## Appendix: Lifetime gain from coarsening iron precipitates, in a one-precipitate model

### General statement

A semiconductor crystal contains $Q$ precipitated iron atoms per volume, gathered in $N$ equal spheres per volume. Each iron atom takes up a volume $\Omega$ in its precipitate, so the sphere radius $a$ obeys

$$
N\,\frac{4\pi a^3}{3}=\Omega Q .
$$

Excess minority carriers of density $n$ diffuse with coefficient $D$, without drift, and vanish at the precipitate surfaces. No other recombination takes place. Around an isolated sphere the steady profile is $n(r)=n_\infty(1-a/r)$, and the inflow is $4\pi a^2 D\,n'(a)=4\pi D a\,n_\infty$. If the $N$ spheres capture independently, the rate per carrier is $4\pi D a N$. Eliminating $a$ gives

$$
\frac{1}{\tau_0}=4\pi D\left(\frac{3\Omega Q}{4\pi}\right)^{1/3}N^{2/3}.
$$

At fixed $Q$, $\Omega$ and $D$, coarsening from $N_1$ to $N_2$ spheres per volume therefore multiplies the lifetime by $(N_1/N_2)^{2/3}$. The radius grows as $N^{-1/3}$, while the number of sinks falls as $N$; the product $aN$ falls as $N^{2/3}$.

This derivation treats the spheres as independent. The following model drops that step and keeps the share of the crystal that belongs to each precipitate.

### One precipitate in one cell

The model consists of a single sphere of radius $a$ at the centre of a spherical cell of radius $R$. The cell has the volume available per precipitate, $4\pi R^3/3=1/N$. No carriers cross its outer border, which represents equal neighbours. Carriers are generated at a uniform rate $G$ per volume in the shell $a<r<R$. The steady state obeys

$$
\frac{D}{r^2}\frac{d}{dr}\left(r^2\frac{dn}{dr}\right)=-G,\qquad n(a)=0,\qquad n'(R)=0 .
$$

One integration, with the condition at $R$, gives

$$
\frac{dn}{dr}=\frac{G}{3D}\left(\frac{R^3}{r^2}-r\right).
$$

A second integration, with the condition at $a$, gives

$$
n(r)=\frac{G}{3D}\left[R^3\left(\frac1a-\frac1r\right)-\frac{r^2-a^2}{2}\right].
$$

The lifetime is defined here as the number of excess carriers in the shell divided by their total generation rate:

$$
\tau=\frac{3}{G\,(R^3-a^3)}\int_a^R n(r)\,r^2\,dr .
$$

With $s=a/R$, the integral yields

$$
\tau=\frac{R^3}{3Da}\,F(s),\qquad
F(s)=\frac{1-\frac95 s+s^3-\frac15 s^6}{1-s^3}.
$$

### Comparison with the general statement

Since $N=3/(4\pi R^3)$, the prefactor $R^3/(3Da)$ equals $1/(4\pi DaN)=\tau_0$. The cell model thus gives $\tau=\tau_0F(s)$.

The ratio $s$ follows from the two volume conditions:

$$
s^3=\frac{a^3}{R^3}=\Omega Q .
$$

It is fixed by the precipitated volume fraction and does not depend on $N$. The factor $F$ is therefore the same before and after coarsening, and it cancels:

$$
\frac{\tau_2}{\tau_1}=\left(\frac{N_1}{N_2}\right)^{2/3}.
$$

Within the cell model this holds for every volume fraction between 0 and 1, although the lifetimes themselves differ from $\tau_0$. The reason is geometric. At fixed $Q$, coarsening enlarges the precipitate and its cell by the same factor, and a diffusion time in a cell of fixed shape grows as $R^2\propto N^{-2/3}$.

For small $s$ the expansion $F=1-\frac95 s+\dots$ recovers the general statement in the limit $s\to0$. Its first correction shortens the lifetime, by a relative amount set by the cube root of the volume fraction.

### Numbers

All parameters of this example are assumed, and the results belong to the model semiconductor:

- precipitated iron, $Q$ = 10¹⁴ cm$^{-3}$
- volume per iron atom in the precipitate, $\Omega$ = 0.04 nm$^3$
- minority-carrier diffusion coefficient, $D$ = 10 cm$^2$/s
- precipitate density before the anneal, $N_1$ = 8 × 10⁶ cm$^{-3}$
- precipitate density after the anneal, $N_2$ = 10⁶ cm$^{-3}$

The anneal thus gathers the iron of eight precipitates into one. No iron dissolves or leaves the crystal in the balance between the two states.

| Quantity | Before | After | After/before |
|---|---:|---:|---:|
| Iron atoms per precipitate | 1.25 × 10⁷ | 1.00 × 10⁸ | 8 |
| Precipitate radius $a$ (nm) | 49.2 | 98.5 | 2 |
| Cell radius $R$ (mm) | 0.0310 | 0.0620 | 2 |
| $\tau_0$, general statement (ms) | 0.202 | 0.808 | 4 |
| $\tau$, cell model (ms) | 0.201 | 0.806 | 4 |

Both states have $s$ = 0.00159. The cell lifetime lies below $\tau_0$ by 0.29 % in each of them, and the two gains coincide. The factor can be read off directly: the radius doubles, the number of precipitates falls to one eighth, and $aN$ falls to one quarter.

### What the diffusion limit contributes

The condition $n(a)=0$ carries the exponent. To see this, let the surface capture carriers with a finite velocity $S$, so that $Dn'(a)=Sn(a)$. The gradient found above is unchanged, because it follows from the generation and the outer border. The whole profile is raised by the constant

$$
n(a)=\frac{G\,(R^3-a^3)}{3Sa^2},
$$

and the lifetime becomes

$$
\tau_S=\frac{R^2}{3Ds}F(s)+\frac{R\,(1-s^3)}{3Ss^2}.
$$

At fixed $s$ the first term, the time for diffusion, scales as $N^{-2/3}$. The second, the time for surface capture, scales as $N^{-1/3}$. Both are positive, so for $N_1>N_2$ and constant $S$ the gain lies between $(N_1/N_2)^{1/3}$ and $(N_1/N_2)^{2/3}$. It reaches the upper value in the limit $S\to\infty$.

The ratio of the second term to $\tau_0$ is $(1-s^3)D/(Sa)$. Diffusion-limited capture therefore requires $Sa\gg D$ when $s$ is small. With an assumed capture velocity of 5 × 10⁶ cm/s, the quantity $D/(Sa)$ is 0.406 before the anneal and 0.203 after it. The lifetimes are then 0.284 ms and 0.970 ms, and the gain is 3.42 instead of 4.

The gain rises steadily with the capture velocity, from close to $(N_1/N_2)^{1/3}$ at small $S$ to close to $(N_1/N_2)^{2/3}$ at large $S$. The figure shows this gain in the cell model as a function of $S$, with $Q$, $\Omega$, $D$, $N_1$ and $N_2$ held at the values of the example. The assumed velocity of 5 × 10⁶ cm/s lies in the transition between the two limits, nearer to the upper one.

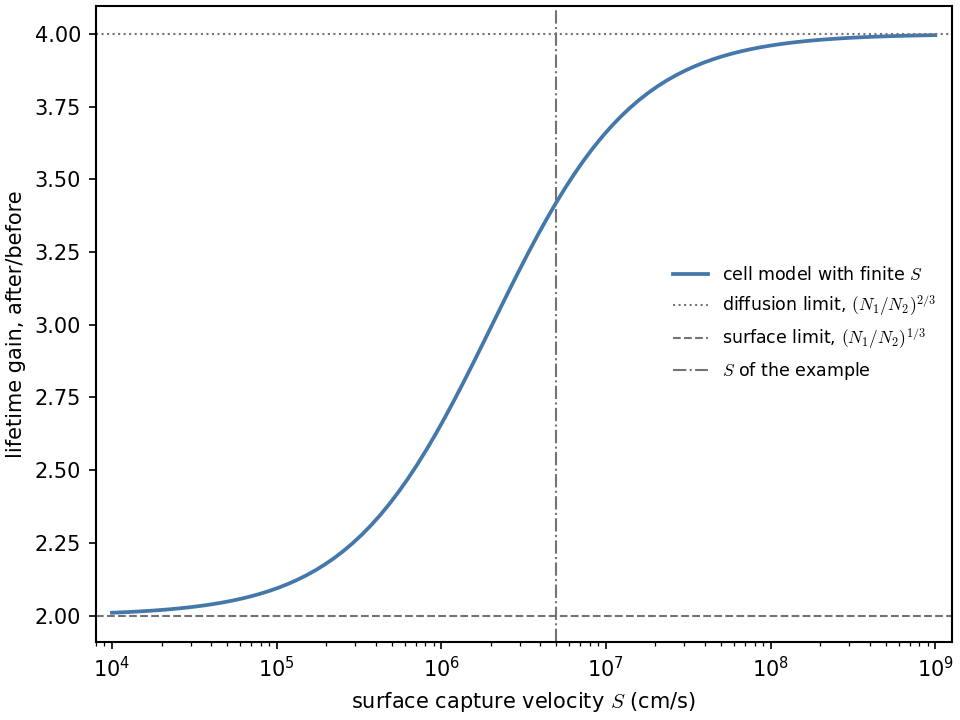

The derivation of the exponent $2/3$ uses, among other premises, the same precipitated volume before and after, equal spheres in each state, and capture limited by diffusion. Overlap between the diffusion fields of neighbouring precipitates, as the cell describes it, changes the lifetime but leaves the gain unchanged.